# Tight bound on the exchange enhancement factor for iso-orbital densities

**Problem.** A density is called iso-orbital when a single spatial orbital carries it.

(a) Find the smallest constant $F_*$ such that $E_x/E_x^{\rm LDA}\le F_*$ for every two-electron singlet.

(b) Find the condition under which a meta-GGA respects this bound for every such density.

(c) Evaluate the exchange energy and the bound for the Gaussian density of a parabolic quantum dot.

## Premises and conventions

Space is three-dimensional, the electrons are nonrelativistic and repel by the Coulomb law, and Hartree atomic units are used. For a density $n(\mathbf r)\ge0$ define the particle number, the integral $I$, the Hartree potential and the Hartree energy:

$$N=\int n\,d^3r,\qquad I=\int n^{4/3}\,d^3r,$$

$$v(\mathbf r)=\int\frac{n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r',\qquad U=\frac12\int n\,v\,d^3r. \tag{1}$$

**P1. Exchange.** The exchange energy is the Fock integral of the occupied Kohn–Sham orbitals $\phi_{i\sigma}$:

$$E_x=-\frac12\sum_\sigma\iint\frac{|\gamma_\sigma(\mathbf r,\mathbf r')|^2}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',\qquad \gamma_\sigma=\sum_i\phi_{i\sigma}(\mathbf r)\,\phi_{i\sigma}^*(\mathbf r'). \tag{2}$$

**P2. Singlet.** A two-electron singlet means here a Kohn–Sham determinant in which one real, normalized orbital $\phi$ of finite kinetic energy is occupied with both spins. Every such orbital is admitted.

**P3. Approximations.** For a spin-unpolarized density, the local density approximation (LDA) and a meta-generalized gradient approximation (meta-GGA) are

$$E_x^{\rm LDA}=-A\,I,\qquad E_x^{\rm MGGA}=-A\int n^{4/3}F_x(s,\alpha)\,d^3r,\qquad A=\frac34\left(\frac3\pi\right)^{1/3}. \tag{3}$$

The enhancement factor $F_x$ is taken to be non-negative. Its arguments are

$$s=\frac{|\nabla n|}{2(3\pi^2)^{1/3}n^{4/3}},\qquad \alpha=\frac{\tau-\tau_W}{\tau_{\rm unif}}, \tag{4}$$

where $\tau=\frac12\sum_{i\sigma}|\nabla\phi_{i\sigma}|^2$, $\tau_W=|\nabla n|^2/(8n)$ and $\tau_{\rm unif}=\frac3{10}(3\pi^2)^{2/3}n^{5/3}$.

**P4. Existence theorem (Lieb and Oxford).** Among the non-negative densities with finite, nonzero $N$ and $I$, the quotient

$$Q[n]=\frac{U[n]}{N^{2/3}\,I[n]} \tag{5}$$

has a finite supremum $C_1$. The supremum is attained by a bounded, spherically symmetric density that does not increase with radius. The value of $C_1$ is derived below.

## (a) The optimal bound

### Step 1. Exchange energy of the singlet

Let $\rho=\phi^2$. This is a one-electron density, and the total density is $n=2\rho$. For each spin $\gamma_\sigma=\phi(\mathbf r)\phi(\mathbf r')$, so that $|\gamma_\sigma|^2=\rho(\mathbf r)\rho(\mathbf r')$. Each spin therefore contributes $-U[\rho]$ to (2). Because $U$ is quadratic in the density,

$$E_x[n]=-2\,U[n/2]=-\tfrac12\,U[n]. \tag{6}$$

A lower bound on the exchange energy thus follows from an upper bound on the Hartree energy of a one-electron density.

### Step 2. Scale invariance of the quotient

Replace $n(\mathbf r)$ by $\eta\,n(\lambda\mathbf r)$, with positive constants $\eta$ and $\lambda$. Changing the integration variables gives

$$N\to\eta\lambda^{-3}N,\qquad I\to\eta^{4/3}\lambda^{-3}I,\qquad U\to\eta^2\lambda^{-5}U.$$

The denominator $N^{2/3}I$ acquires the factor $\eta^2\lambda^{-5}$, as does the numerator, so $Q$ is unchanged. A maximizer can therefore be rescaled to any particle number. For $N=1$, P4 gives

$$U[\rho]\le C_1\int\rho^{4/3}\,d^3r, \tag{7}$$

and some normalized density attains the equality.

### Step 3. Condition for the maximum

From (1), the first variations are $\delta U=\int v\,\delta n\,d^3r$, $\delta N=\int\delta n\,d^3r$ and $\delta I=\frac43\int n^{1/3}\delta n\,d^3r$. Hence

$$\delta\ln Q=\int\left[\frac vU-\frac{2}{3N}-\frac{4\,n^{1/3}}{3I}\right]\delta n\,d^3r. \tag{8}$$

Where $n>0$, the variation can have either sign, and at the maximum the bracket must vanish. Where $n=0$, the variation must satisfy $\delta n\ge0$, and the bracket must not be positive. After multiplication by $U$, the two cases combine into

$$\kappa\,n^{1/3}=\max(v-\mu,\,0),\qquad \kappa=\frac{4U}{3I},\qquad \mu=\frac{2U}{3N}. \tag{9}$$

Both $\kappa$ and $\mu$ are positive. By Gauss's law, the potential of the spherical maximizer is continuous and decreases strictly toward zero as $r\to\infty$. Its central value exceeds $\mu$, since otherwise (9) would make the density vanish everywhere. There is consequently one finite radius $R$ at which $v(R)=\mu$, and $n=0$ beyond it.

All the charge lies within $R$, so $v(R)=N/R$. Equating this to $\mu$ gives

$$U=\frac{3N^2}{2R}. \tag{10}$$

### Step 4. Reduction to the Lane–Emden equation

For $r<R$, equation (9) reads $v=\mu+\kappa n^{1/3}$. Poisson's equation $\nabla^2v=-4\pi n$ then becomes

$$\kappa\,\nabla^2n^{1/3}=-4\pi n.$$

Let $n_c$ be the central density, and set

$$n=n_c\,\theta^3(\xi),\qquad r=b\,\xi,\qquad b^2=\frac{\kappa}{4\pi n_c^{2/3}}. \tag{11}$$

This choice of $b$ cancels all constants and leaves the Lane–Emden equation of index 3:

$$\frac1{\xi^2}\frac{d}{d\xi}\left(\xi^2\frac{d\theta}{d\xi}\right)=-\theta^3,\qquad \theta(0)=1,\quad\theta'(0)=0. \tag{12}$$

The first initial condition restates the definition of $n_c$. The second holds because the field of a bounded spherical density vanishes at the centre. The density ends at the first zero $\xi_1=R/b$ of $\theta$. Multiplying (12) by $\xi^2$ and integrating up to that zero gives

$$\omega\equiv\int_0^{\xi_1}\theta^3\xi^2\,d\xi=-\xi_1^2\,\theta'(\xi_1). \tag{13}$$

Equation (12) contains no parameter, so $\xi_1$ and $\omega$ are pure numbers. Matching powers of $\xi$ gives the start of the solution:

$$\theta=1-\frac{\xi^2}{6}+\frac{\xi^4}{40}-\frac{19\,\xi^6}{5040}+\dots$$

The function $u=\xi\theta$ obeys $u''=-u^3/\xi^2$, and $\omega=-\xi_1u'(\xi_1)$. Numerical integration of this equation by Numerov's method, started from the series, yields $\xi_1=$ 6.897 and $\omega=$ 2.0182.

### Step 5. The optimal one-electron constant

By (11) and (13), the particle number is

$$N=4\pi b^3n_c\,\omega=4\pi\omega\left(\frac{\kappa}{4\pi}\right)^{3/2}.$$

The central density has cancelled. Solving for $\kappa$ gives $\kappa=(4\pi)^{1/3}(N/\omega)^{2/3}$. The definition of $\kappa$ in (9) says that $U/I=3\kappa/4$, and therefore

$$C_1=\frac{3\kappa}{4N^{2/3}}=\frac34\left(\frac{4\pi}{\omega^2}\right)^{1/3}. \tag{14}$$

Its value is $C_1=$ 1.0918.

Equation (10) provides a check. Write $J=\int_0^{\xi_1}\theta^4\xi^2\,d\xi$, so that $I=4\pi b^3n_c^{4/3}J$. Then $U=3\kappa I/4=12\pi^2b^5n_c^2J$, while (10) gives $U=24\pi^2b^5n_c^2\,\omega^2/\xi_1$. The two expressions agree if $J=2\omega^2/\xi_1$. Quadrature of the numerical solution gives $J=$ 1.181, and the right-hand side is 1.181.

### Step 6. From one electron to the singlet

Apply (7) to $\rho=n/2$ and insert the result in (6):

$$E_x[n]\ge-2\,C_1\int\left(\frac n2\right)^{4/3}d^3r=-\frac{C_1}{2^{1/3}}\int n^{4/3}\,d^3r. \tag{15}$$

The coefficient is $C_1/2^{1/3}=$ 0.8666, whereas the LDA coefficient is $A=$ 0.7386. Division by the negative number $E_x^{\rm LDA}=-AI$ reverses the inequality:

$$\boxed{\;\frac{E_x}{E_x^{\rm LDA}}\le F_*=\frac{C_1}{2^{1/3}A}=\left(\frac{2\pi^2}{3\,\omega^2}\right)^{1/3}\;} \tag{16}$$

Numerically, $F_*=$ 1.1733. An upper bound stays valid when it is rounded upward. To three decimals, the constants in (7) and (16) may thus be replaced by 1.092 and 1.174.

**Tightness.** Take $\phi\propto\theta^{3/2}$ for $r<R$ and $\phi=0$ outside. Its kinetic energy is proportional to $\int_0^{\xi_1}\theta\,\theta'^2\xi^2\,d\xi$, which is finite, so P2 admits this orbital. Its density turns (7), and hence (16), into an equality. No constant smaller than $F_*$ bounds all singlets.

**Spin scaling.** Equation (2) is a sum of one term for each spin. In terms of the functional for unpolarized densities, it follows that

$$E_x[n_\uparrow,n_\downarrow]=\tfrac12E_x[2n_\uparrow]+\tfrac12E_x[2n_\downarrow].$$

Extend the approximations (3) to polarized densities by the same rule. A single electron of density $\rho$ then has half the exchange energy of the singlet $2\rho$, both in (2) and in (3). The factor one half cancels in the ratio, so (16) holds for one electron with the same $F_*$.

## (b) The condition on a meta-GGA

### Step 7. Iso-orbital densities have $\alpha=0$

For the singlet, $n=2\phi^2$ and $\nabla n=4\phi\nabla\phi$. Wherever $n>0$,

$$\tau=2\cdot\tfrac12|\nabla\phi|^2=|\nabla\phi|^2,\qquad \tau_W=\frac{16\,\phi^2|\nabla\phi|^2}{16\,\phi^2}=|\nabla\phi|^2.$$

Thus $\alpha=0$ throughout the density, and (3) gives

$$\frac{E_x^{\rm MGGA}}{E_x^{\rm LDA}}=\int w(\mathbf r)\,F_x\big(s(\mathbf r),0\big)\,d^3r,\qquad w=\frac{n^{4/3}}{I}. \tag{17}$$

The weight $w$ is non-negative and integrates to one. The energy ratio is therefore an average of $F_x(s,0)$ over the values of $s$ that occur in the density.

### Step 8. Sufficiency

Suppose that $F_x(s,0)\le B$ for all $s\ge0$, with some constant $B$. An average cannot exceed an upper bound on the quantity averaged, so (17) gives $E_x^{\rm MGGA}/E_x^{\rm LDA}\le B$ for every singlet.

### Step 9. Necessity

Suppose instead that $F_x(s_0,0)>B$ at some $s_0\ge0$. We construct a singlet whose ratio exceeds $B$. By the chain rule, (4) can be written as

$$s=\frac{3\,|\nabla n^{-1/3}|}{2(3\pi^2)^{1/3}}.$$

Inside a ball of radius $r_0$, let $n^{-1/3}$ be a triangular wave in $r$ that runs between two fixed positive values with slopes $\pm\frac23(3\pi^2)^{1/3}s_0$. For $s_0=0$, take a positive constant. Then $s=s_0$ almost everywhere in the ball.

Outside the ball, let $\sqrt n$ fall linearly to zero across a thin shell of thickness $d$, and choose $r_0$ so that $N=2$. The orbital $\sqrt{n/2}$ is continuous, has a bounded gradient and vanishes beyond a finite radius, so it satisfies P2.

The density is bounded, so the total weight $w_d$ of the shell tends to zero as $d\to0$. Since $F_x\ge0$ in the shell, (17) gives

$$\frac{E_x^{\rm MGGA}}{E_x^{\rm LDA}}\ge(1-w_d)\,F_x(s_0,0).$$

The right-hand side exceeds $B$ for sufficiently small $d$.

### Result

Set $B=F_*$ in Steps 8 and 9. Under P1–P4, a meta-GGA obeys the tight bound (16) for all two-electron singlets if and only if

$$\boxed{\;F_x(s,\alpha=0)\le F_*\quad\text{for all }s\ge0\;} \tag{18}$$

With the rounded constant, $F_x(s,0)\le$ 1.174 guarantees $E_x^{\rm MGGA}/E_x^{\rm LDA}\le$ 1.174 for all these densities. Because (17) contains no value of $F_x$ at $\alpha>0$, the requirement places no restriction on those values.

## (c) Gaussian density of a parabolic quantum dot

Consider a model dot with an assumed effective mass $m^*=$ 0.07 $m_e$ and an assumed relative permittivity $\varepsilon=$ 12. Its Kohn–Sham potential is taken to be the isotropic parabola $\frac12m^*\Omega^2r^2$, with an assumed level spacing $\hbar\Omega=$ 10 meV.

The formulas above carry over in effective atomic units, in which $\hbar=m^*=e^2/(4\pi\varepsilon_0\varepsilon)=1$. The oscillator length is $\ell=\sqrt{\hbar/(m^*\Omega)}=$ 10.4 nm. An energy written as $1/\ell$ stands for $e^2/(4\pi\varepsilon_0\varepsilon\ell)=$ 11.50 meV.

With $x=r/\ell$, double occupation of the oscillator ground state gives the density, and Poisson's equation gives its potential:

$$n=\frac{2\,e^{-x^2}}{\pi^{3/2}\ell^3},\qquad v=\frac{2\,\mathrm{erf}\,x}{\ell\,x}.$$

Integration by parts gives $\int_0^\infty x\,e^{-x^2}\mathrm{erf}\,x\,dx=\pi^{-1/2}\int_0^\infty e^{-2x^2}dx=1/(2\sqrt2)$. Equations (1) and (6) then yield

$$U=\frac{8}{\sqrt\pi\,\ell}\cdot\frac1{2\sqrt2}=\frac2\ell\sqrt{\frac2\pi},\qquad E_x=-\frac1\ell\sqrt{\frac2\pi}.$$

The integral $I$ is again Gaussian:

$$I=\frac{2^{4/3}}{\pi^2\ell}\left(\frac{3\pi}{4}\right)^{3/2}=\frac{2^{4/3}}{\sqrt\pi\,\ell}\left(\frac34\right)^{3/2}.$$

The length cancels in the ratio, which is therefore independent of the three assumed parameters:

$$\frac{E_x}{E_x^{\rm LDA}}=2^{-5/6}\left(\frac43\right)^{5/2}\left(\frac\pi3\right)^{1/3}. \tag{19}$$

As a meta-GGA that satisfies (18), take the model $F_x(s,0)=F_*\,[1-\exp(-c_0/\sqrt s)]$ with an assumed $c_0=$ 5. For the Gaussian, the average (17) is a one-dimensional quadrature with

$$s=\frac{\sqrt\pi\,x\,e^{x^2/3}}{(6\pi^2)^{1/3}},\qquad w\,d^3r=\frac4{\sqrt\pi}\left(\frac43\right)^{3/2}x^2e^{-4x^2/3}\,dx.$$

The results for the model dot are as follows.

| Quantity | Energy (meV) | Ratio to LDA |
|---|---|---|
| LDA, equation (3) | −7.844 | 1 |
| Model meta-GGA, equation (17) | −9.141 | 1.1655 |
| Fock exchange, equation (6) | −9.177 | 1.1699 |
| Lower bound on the energy, equation (15) | −9.203 | 1.1733 |

Both the Fock exchange energy and the model meta-GGA energy lie above the lower bound (15). The ratio (19) of the Gaussian density falls short of the optimal constant $F_*$ by 0.29 percent.

The model meta-GGA is compared in the figure with the Fock ratio (19) and the bound $F_*$, as $c_0$ is varied for the fixed Gaussian density. Its ratio (17) rises with $c_0$, crosses the Fock value 1.1699 somewhat above the assumed $c_0=$ 5, and approaches $F_*=$ 1.1733 from below. Condition (18) thus allows the model to overestimate the magnitude of the exchange energy of this density, but never to pass the bound.

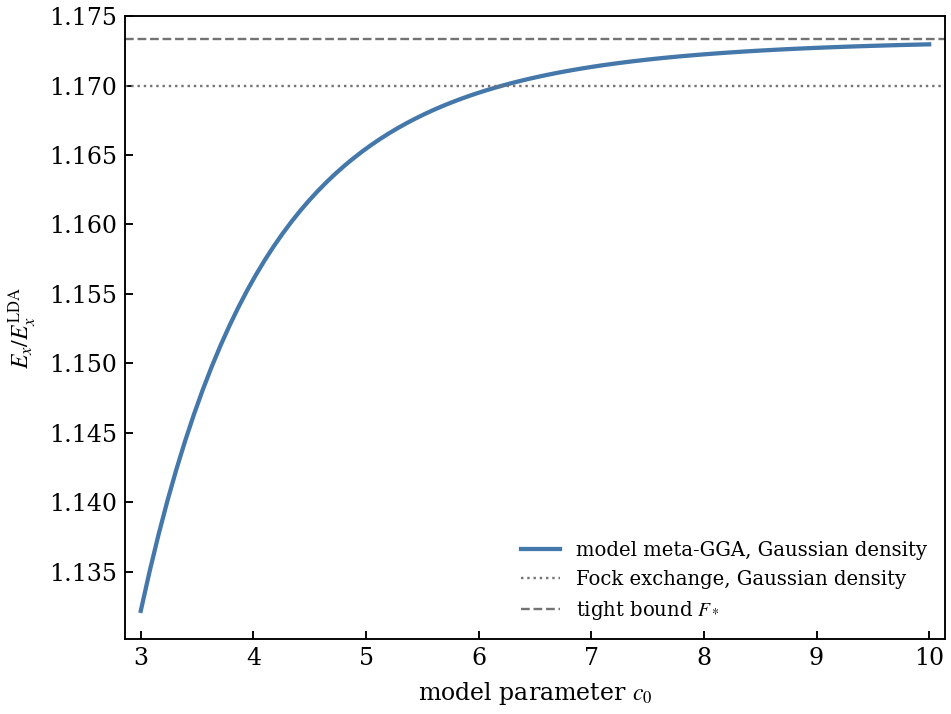

